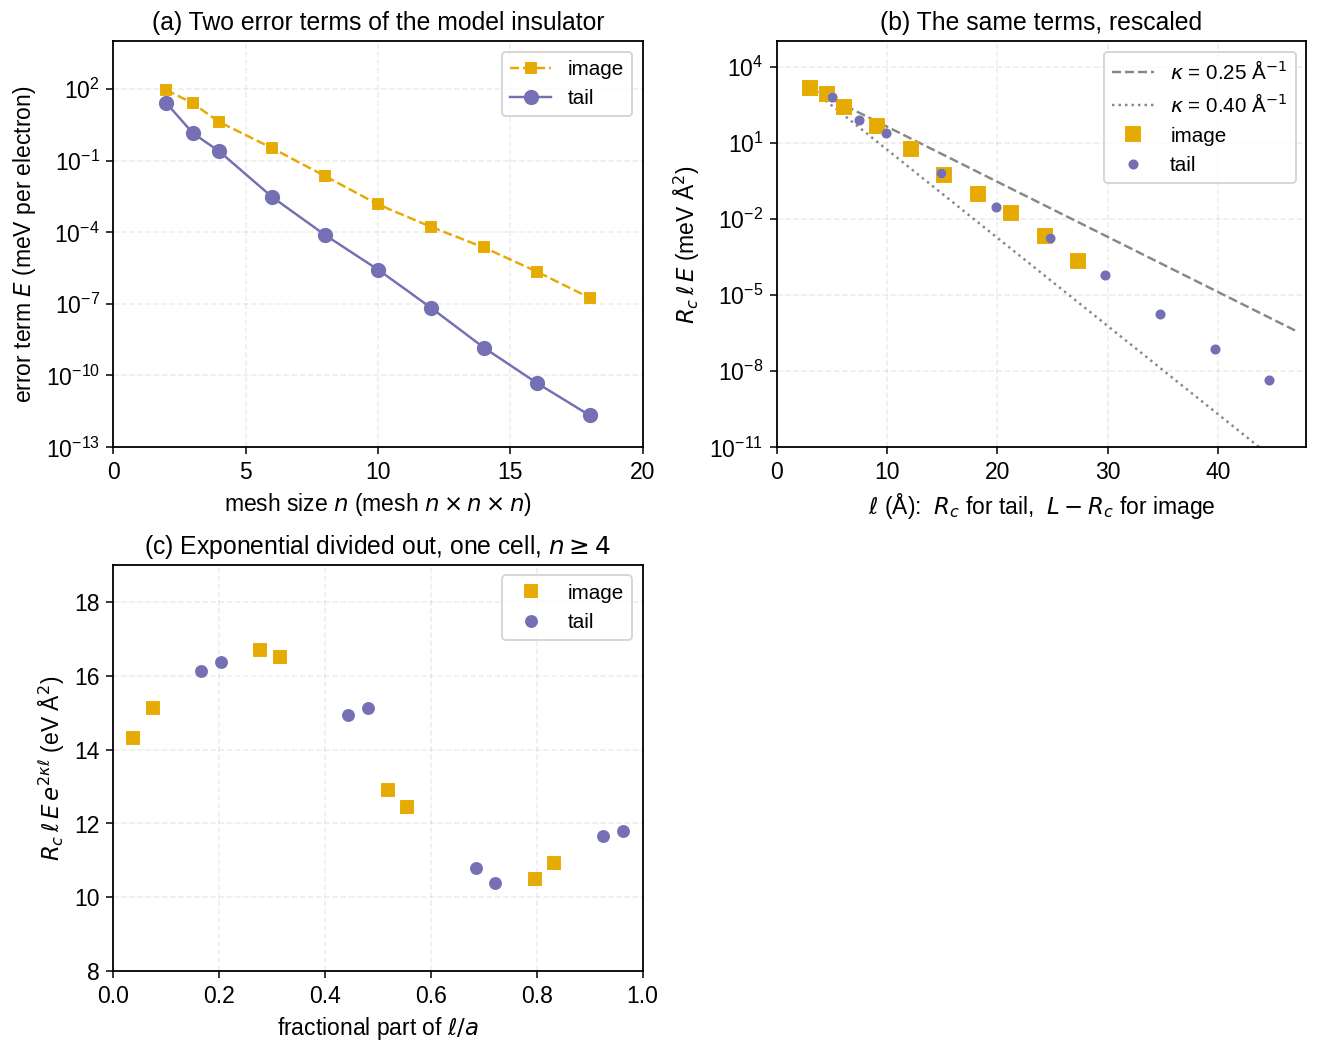

The two slopes in (a) don't mean two decay constants. Both curves contain the same one, and you can get it from (b).

The plot shows two of the three terms in the mesh error of exact exchange, for a model insulator (cubic cell, $a=4$ Å, one filled band) with the Coulomb interaction cut off at radius $R_c$. "Tail" is the exchange lost beyond $R_c$. "Image" comes from periodic copies of the exchange hole leaking into the sphere. If the density matrix decays as $e^{-\kappa s}$, exchange contains its square, so each term falls as $e^{-2\kappa\ell}$, apart from a power-law factor.

What differs is the distance $\ell$. For a supercell of edge $L=na$, the tail starts at $R_c=0.62L$, while a copy has only $L-R_c=0.38L$ to cross. Each step in $n$ therefore adds more distance for the tail. Panel (b) plots against $\ell$ itself and removes the power law, and squares and circles fall into one band.

Now measure $\kappa$. In (b), take the tail circles near $\ell=10$ and $30$ Å and count the decades $D$ between them. Then

$$\kappa\approx\frac{2.303\,D}{2\times20\ \text{Å}}\approx0.058\,D\ \text{Å}^{-1}.$$

You should land near $0.32$ Å$^{-1}$, between the two grey guides. Misjudging $D$ by 0.2 shifts the result by only about 0.01.

Why those two circles? Panel (c) shows what remains after the exponential is divided out: a ripple that depends on where $\ell$ ends within a unit cell. Your two circles end just short of 2½ and 7½ cells. Find them in (c), left of 0.5, and compare their heights: the ripple almost cancels in their ratio. With the circles near 10 and 15 Å it doesn't, and the same recipe gives about 0.36 Å$^{-1}$.

So for a decay constant from data like these, choose points a whole number of cells apart, or as near to that as the meshes allow. A long baseline helps too, because the ripple stays bounded while the exponential keeps falling.